Dear colleague,

Pauling's estimate of the residual entropy of ice is R ln(3/2) per mole of H₂O. I will derive it for you from the canonical ensemble, show that it is the count of proton arrangements with the closed loops of the bond network left out, and bound what those loops add in models of ice Ic and ice VII. Throughout, k is Boltzmann's constant, R is the gas constant, and β = 1/(kT) at temperature T.

The premises

First, the oxygen atoms sit on fixed sites, each joined by hydrogen bonds to four others. By ice Ic I mean the diamond network: a face-centred cubic lattice of A sites with cube edge a, each bonded to four B sites through the vectors

e₁ = (a/4)(1, 1, 1),  e₂ = (a/4)(1, −1, −1),
e₃ = (a/4)(−1, 1, −1),  e₄ = (a/4)(−1, −1, 1).

A cube of edge a holds eight sites. I take a crystal of L × L × L such cubes with periodic boundaries, L being a multiple of 3, so there are N = 8L³ sites. Each bond has two ends, so there are 4N/2 = 2N bonds. By ice VII I mean two such networks, displaced from each other by (a/2)(1, 0, 0), with no bond between them. I treat one network first and the pair afterwards.

Second, each bond holds one proton, in one of two positions, near one end or near the other. A configuration is a list of the occupied positions, so there are 2^(2N) configurations.

Third, if nᵢ is the number of protons near site i, the energy of a configuration is

E = ε Σᵢ (nᵢ − 2)²,  (1)

where ε is an assumed positive energy. Thus E = 0 when every oxygen has two near protons and forms an H₂O molecule. This condition is the ice rule, and by (1) all configurations that obey it have the same energy.

Fourth, the configurations are in canonical equilibrium. Vibrations and nuclear spins are taken to multiply the partition function by a factor common to all configurations. Their entropy is then a separate additive term, and S below means the configurational part.

From the partition function to a count

Let W be the number of configurations that obey the ice rule. To see that W is at least 1, draw on each bond an arrow pointing to the end where the proton lies. The network is connected and every site has an even number of bonds, so by Euler's theorem there is a closed path that runs through each bond once. Arrows laid along this path enter each site twice and leave it twice, which is the ice rule.

The other configurations have energies jε with positive integers j. If gⱼ of them have energy jε, the partition function is

Z = W + Σⱼ gⱼ exp(−βjε).  (2)

With the mean energy U = −∂(ln Z)/∂β, the canonical entropy S = k ln Z + U/T becomes

S/k = ln Z + (1/Z) Σⱼ gⱼ βjε exp(−βjε).  (3)

Now let T go to zero at fixed N. Both sums have a finite number of terms, and both exp(−x) and x exp(−x) vanish as x grows without limit. Hence Z tends to W, the second term of (3) tends to zero, and the entropy tends to

S₀ = k ln W.  (4)

This limit is what I call the residual entropy. It does not depend on ε. Per mole of molecules it is s = (R/N) ln W.

Pauling's count

Let χᵢ be 1 if site i obeys the ice rule and 0 otherwise, and let ⟨…⟩ denote the average over all 2^(2N) configurations with equal weights. The product of all the χᵢ is 1 for an allowed configuration and 0 for any other, so

W = 2^(2N) ⟨χ₁ χ₂ … χₙ⟩, with n = N.  (5)

The four bonds of one site have 2⁴ = 16 equally weighted states. The ice rule holds in 6 of them, the number of ways to choose two near protons out of four. Therefore ⟨χᵢ⟩ = 6/16 = 3/8.

Pauling's approximation is to treat the conditions at different sites as independent, replacing the average of the product in (5) by the product of the averages. Marking its results with the subscript p, you get

Wₚ = 2^(2N) (3/8)^N = (3/2)^N,

sₚ = R ln(3/2).  (6)

Why this is the Bethe approximation

Consider a connected cluster of m sites with no closed loop. Every site keeps its four bonds, those on the outside having a free end. There are m − 1 shared bonds, and so 4m − (m − 1) = 3m + 1 bonds in all.

Build the cluster one site at a time. The first site has 6 allowed states. Each later site is attached by a single bond whose proton is already placed, and 3 of its 6 states agree with that placement. The number of allowed configurations is therefore

6 × 3^(m−1) = 2^(3m+1) (3/8)^m.

The right side is the number of all configurations times the product of the single-site fractions. Without loops, then, Pauling's factorisation gives the correct count.

The logarithm of this count is m ln 6 − (m − 1) ln 2. In units of k, it is the entropy ln 6 of each site, summed over sites, less the entropy ln 2 of each shared bond, which that sum includes twice. The Bethe approximation consists in applying this rule to a network that does have loops. Our periodic network has N sites and 2N shared bonds, so the rule gives N ln 6 − 2N ln 2 = N ln(3/2), in agreement with (6).

What the loops add

We can evaluate (5) without the factorisation. Give each end of each bond a variable σ, equal to +1 if the proton is near that end and −1 if it is far. At site i, let Pᵢ be the sum of the six products of pairs of its four σ, and let Qᵢ be the product of all four. Then

χᵢ = (3/8)(1 − Pᵢ/3 + Qᵢ).  (7)

You can verify this case by case. For nᵢ = 2 we have Pᵢ = −2 and Qᵢ = 1, and the right side is 1. For nᵢ = 1 or 3 we have Pᵢ = 0 and Qᵢ = −1, and it is 0. For nᵢ = 0 or 4 we have Pᵢ = 6 and Qᵢ = 1, and it is 0 again.

Insert (7) in (5) and multiply out. The prefactors combine to (3/2)^N. In each term of the expansion, every site selects none, two or four of its bonds, with coefficient 1, −1/3 or 1 respectively. Different bonds are independent in the average. A bond selected from one end and not from the other contributes ⟨σ⟩ = 0 and removes the term. A bond selected from both ends contributes −1, because its two σ are opposite.

The surviving terms thus correspond to the sets G of bonds that meet every site in zero, two or four bonds. Suppose G meets v₂ sites in two bonds and v₄ sites in four. It then has (2v₂ + 4v₄)/2 = v₂ + 2v₄ bonds, whose factors −1 multiply to (−1)^v₂. This cancels the sign of the coefficient (−1/3)^v₂, leaving

W = (3/2)^N Σ (1/3)^v₂,  (8)

where the sum runs over all such sets G.

The empty set contributes 1 and gives Pauling's result. Every other G is made of closed loops, since a path in G that enters a site can leave it by an unused bond until it returns to its start. All terms are positive, so Wₚ is a lower bound on W.

The derivation of (8) holds for any network with four bonds at each site, so you can check it on two sites joined by four bonds. There the ice rule at one site enforces it at the other, and W = 6. The sets G are the empty set, six pairs of bonds and the set of all four, and (8) gives (9/4)(1 + 6/9 + 1) = 6.

A lower bound for ice Ic

To use (8) we need the shortest loops of the diamond network. A path from an A site takes steps +e and −e alternately, and successive steps of a loop have different indices. A loop that winds round the periodic crystal needs at least 4L ≥ 12 steps, because each step advances a/4 along a cube axis. For any shorter loop the displacements sum to zero. The four vectors obey a single linear relation, e₁ + e₂ + e₃ + e₄ = 0, and the loop has equally many plus and minus steps, so each index must occur as often with plus as with minus.

In a loop of four steps, both steps of sign opposite to a given step are adjacent to it and cannot share its index. No such loop exists. In a loop of six steps, each index must be matched by the step three places further on. The indices then run p, q, r, p, q, r with p, q and r all different, which gives 4 × 3 × 2 = 24 directed hexagons from each site. Each hexagon can be traversed in two directions and has six sites. Hence 12 hexagons pass through each site, and there are 12N/6 = 2N in all.

Keep in (8) the sets made of h hexagons with no site in common, each set having weight (1/3)^(6h). A hexagon shares a site with at most 6 × 12 = 72 hexagons, itself included. Put M = 2N/72 = N/36, an integer because L is a multiple of 3. Choosing the hexagons one after another, for h up to M, you find that the number of these sets is at least

2N(2N − 72)…(2N − 72(h − 1))/h! = 72^h C(M, h),

where C(M, h) is the binomial coefficient. The discarded terms are positive and 72/3⁶ = 8/81, so the binomial theorem gives

W ≥ (3/2)^N (1 + 8/81)^(N/36).  (9)

The loops therefore add to the entropy an amount that grows at least in proportion to N.

An upper bound for ice Ic

Give the W allowed configurations equal probabilities, so that their Shannon entropy is ln W. Along a cube axis the sites form 4L layers of 2L² sites, each site having two bonds below it and two above. Specify first the 4L² bonds beneath one layer, which carry an entropy of at most ln 2 each. Then move upward layer by layer, specifying the two upper bonds of each site. By the chain rule for entropy, and because dropping conditions cannot lower a conditional entropy, each site adds at most the entropy of its upper pair given its lower pair.

The tetrahedral symmetry operations about a site map the periodic crystal onto itself and permute the four bonds in every way, so the six states of the site are equally probable. In two of them the lower protons are both near or both far, and the upper pair is fixed. In the other four, one lower proton is near, and the upper pair has two equally probable states. The conditional entropy is thus (4/6) ln 2, and

ln W ≤ (2N/3 + 4L²) ln 2.  (10)

Since 4L²/N = 1/(2L), the bounds (9) and (10) give for the molar residual entropy

R[ln(3/2) + (1/36) ln(1 + 8/81)] ≤ s ≤ R[2/3 + 1/(2L)] ln 2.  (11)

Ice VII

The two networks of our ice VII together fill a body-centred cubic lattice of cube edge a/2. Each oxygen has eight nearest neighbours, but it is bonded to the four in its own network, so the single-site fraction remains 6/16. The energy (1) is a sum of two parts, one for each network, and the configurations of the two are chosen independently. The partition function is therefore Z², and the number of ground states is W², for 2N molecules.

The molar residual entropy is R ln(W²)/(2N) = (R/N) ln W, the same as for ice Ic. Under the four premises this equality holds with all loops included, and both the estimate (6) and the bounds (11) apply to ice VII unchanged.

Pauling's estimate (6) is compared here with the two bounds (11) for either crystal, plotted against the size L as continuous curves, although L takes only multiples of 3. The lower bound lies 0.022 J/(mol K) above the estimate at every size, while the upper bound falls towards (2/3)R ln 2 = 3.84 J/(mol K) as its term in 1/(2L) dies away. The entropy with all loops included lies between the two bounds, so you can see that it stays above Pauling's value however large the crystal is.

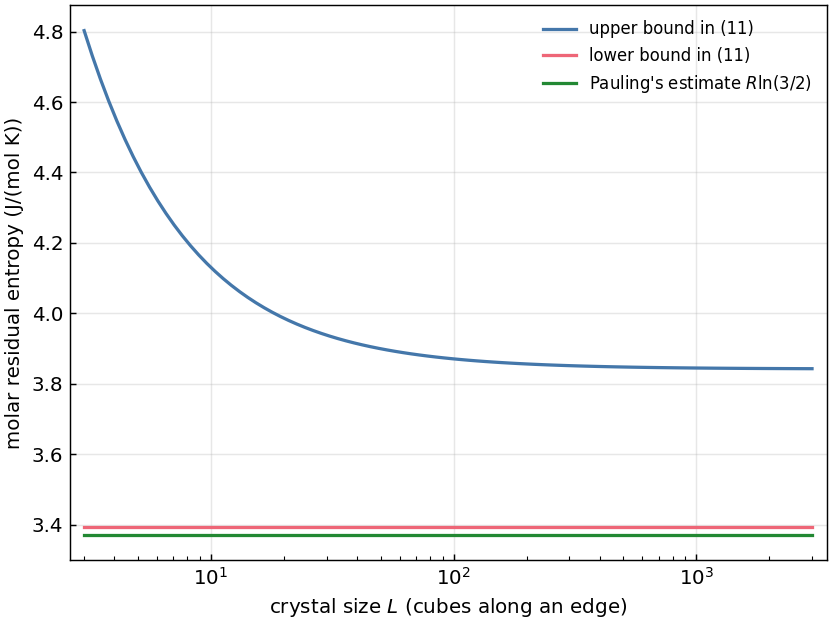

A numerical illustration

Take L = 3000 and an assumed oxygen–oxygen bond length d = 0.28 nm for both model crystals. Since d is the length of e₁, the cube edge is a = 4d/√3 = 0.647 nm. For either crystal, Pauling's estimate (6) is

sₚ = R ln(3/2) = 3.37 J/(mol K) per mole of H₂O.

By (11), the residual entropy of the model with all loops included lies between 3.39 and 3.84 J/(mol K). The loops thus raise it above the estimate by at least 0.645 percent and at most 14.0 percent.

A cube of edge a contains 8 molecules in ice Ic and 16 in ice VII, so the molar volumes of the models are 20.4 and 10.2 cm³/mol. Dividing sₚ by these gives you a residual entropy per unit volume of 0.166 J/(cm³ K) for the model of ice Ic and twice as much, 0.331 J/(cm³ K), for the model of ice VII.